\section*{Gaussian phonon confinement: the single-size assumption}

\textbf{Statement.} Let the phonon amplitude in a crystallite have the envelope $e^{-r^2/(2s^2)}$, with $s$ proportional to the crystallite diameter, and let the branch be $\omega(q)=\omega_0-Aq^2$. Here $\omega$ is in wavenumbers and $q$ is measured from the zone centre. With the intrinsic width removed, the centroid shift from $\omega_0$ is
\begin{equation}
\Delta(s)=-\frac{3A}{2s^2}.
\label{single}
\end{equation}
For a film this presumes that all crystallites share one $s$. If $s$ instead has number mean $\bar s$, relative standard deviation $\eta$ and skewness $\gamma$, then
\begin{equation}
\Delta_{\mathrm{film}}=-\frac{3A}{2\bar s^2}\,\frac{1}{1+3\eta^2+\gamma\eta^3}
=-\frac{3A}{2\bar s^2}\left[1-3\eta^2+O(\eta^3)\right].
\label{film}
\end{equation}
The expansion holds for $\eta\to0$ at fixed $\gamma$.

\textbf{Premises.} The photon wavevector is set to zero, the quadratic branch is used for all $q$, and the $q$ integral extends over all space. All lines share one Lorentzian profile, whose deconvolution leaves a sharp line at $\omega(q)$ for each $q$. The crystallites have the same shape and the same scattering efficiency per volume, so the integrated intensity of each is proportional to $s^3$.

\textbf{Proof for one size.} The Fourier transform of the envelope is
\begin{equation}
C(\mathbf q)=\int e^{-i\mathbf q\cdot\mathbf r}e^{-r^2/(2s^2)}\,d^3r=(2\pi)^{3/2}s^3e^{-s^2q^2/2}.
\end{equation}
The intensity weight is $|C|^2\propto e^{-s^2q^2}$, hence
\begin{equation}
\langle q^2\rangle=\frac{\int_0^\infty q^4e^{-s^2q^2}\,dq}{\int_0^\infty q^2e^{-s^2q^2}\,dq}=\frac{3}{2s^2}.
\end{equation}
Multiplication by $-A$ gives (\ref{single}).

\textbf{Where the assumption enters.} The film centroid is the intensity-weighted mean of the crystallite centroids. With $\langle\cdot\rangle_n$ the average over the number of crystallites,
\begin{equation}
\Delta_{\mathrm{film}}=\frac{\langle s^3\Delta(s)\rangle_n}{\langle s^3\rangle_n}
=-\frac{3A}{2}\,\frac{\langle s\rangle_n}{\langle s^3\rangle_n}.
\label{mean}
\end{equation}
A single size turns the last ratio into $1/s^2$.

\textbf{Correction.} Write $s=\bar s(1+\eta u)$ with $\langle u\rangle_n=0$, $\langle u^2\rangle_n=1$ and $\langle u^3\rangle_n=\gamma$. Then
\begin{equation}
\langle s^3\rangle_n=\bar s^3\left(1+3\eta^2+\gamma\eta^3\right),
\end{equation}
and (\ref{mean}) becomes (\ref{film}). The first correction to the shift is therefore $-3\eta^2\Delta(\bar s)$. At fixed $\eta$ and $\gamma$ the shift still scales as $\bar s^{-2}$, but with a changed prefactor.

The ratio $\Delta_{\mathrm{film}}/\Delta(\bar s)$ is plotted against $\eta$ for a symmetric size distribution ($\gamma=0$); it does not depend on $A$ or $\bar s$. The first correction follows the full average at small $\eta$, then drops below it and so overstates the reduction of the shift for broad distributions.

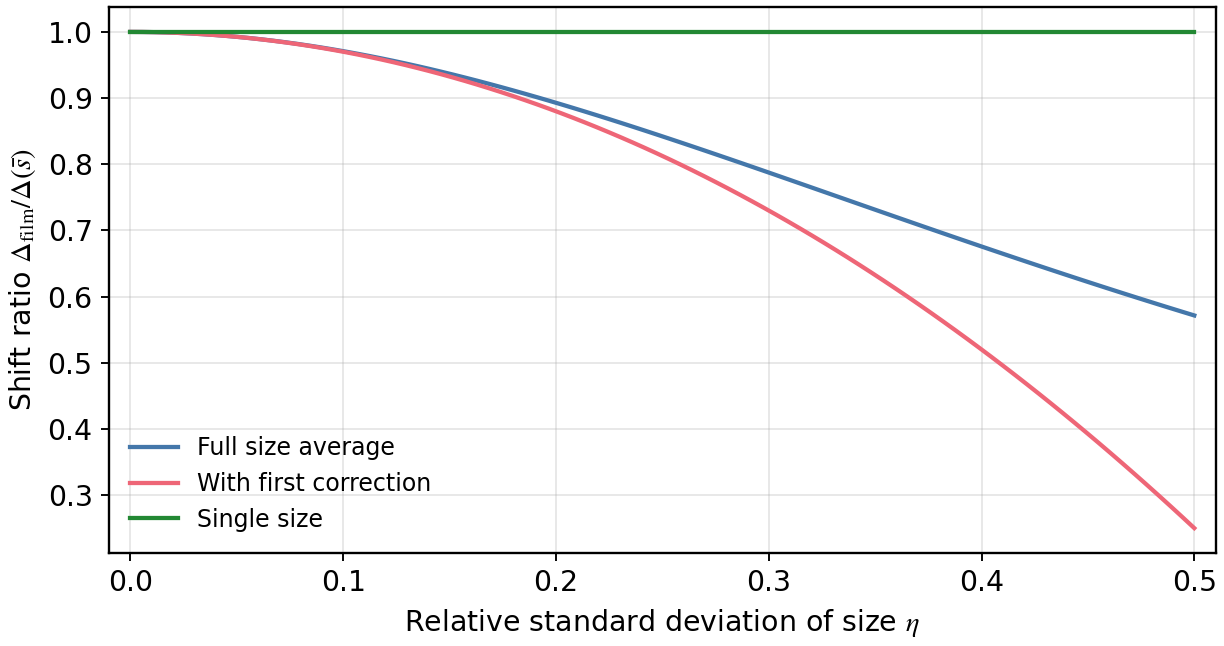

\textbf{Size in a nanocrystalline diamond film.} Take $\omega_0=$ 1332 cm$^{-1}$ (compiled value, arXiv:cond-mat/0412643). The model further assumes $A=$ 1 nm$^2$\,cm$^{-1}$, $\bar s=$ 1 nm, and a symmetric size distribution ($\gamma=0$) with $\eta=$ 0.2.

\begin{center}
\begin{tabular}{lcc}
 & Downshift (cm$^{-1}$) & Centroid (cm$^{-1}$)\\
\hline
Single size $\bar s$ & 1.500 & 1330.50\\
With first correction & 1.320 & 1330.68\\
Full size average & 1.339 & 1330.66
\end{tabular}
\end{center}

The first correction is 0.180 cm$^{-1}$ and lowers the magnitude of the shift by 12.0\%; the full average lowers it by 10.7\%. Inverting the film shift with (\ref{single}) returns
\begin{equation}
s_{\mathrm{app}}=\bar s\sqrt{1+3\eta^2},
\end{equation}
which is 1.058 nm in this model, an overestimate of the mean by 5.8\%.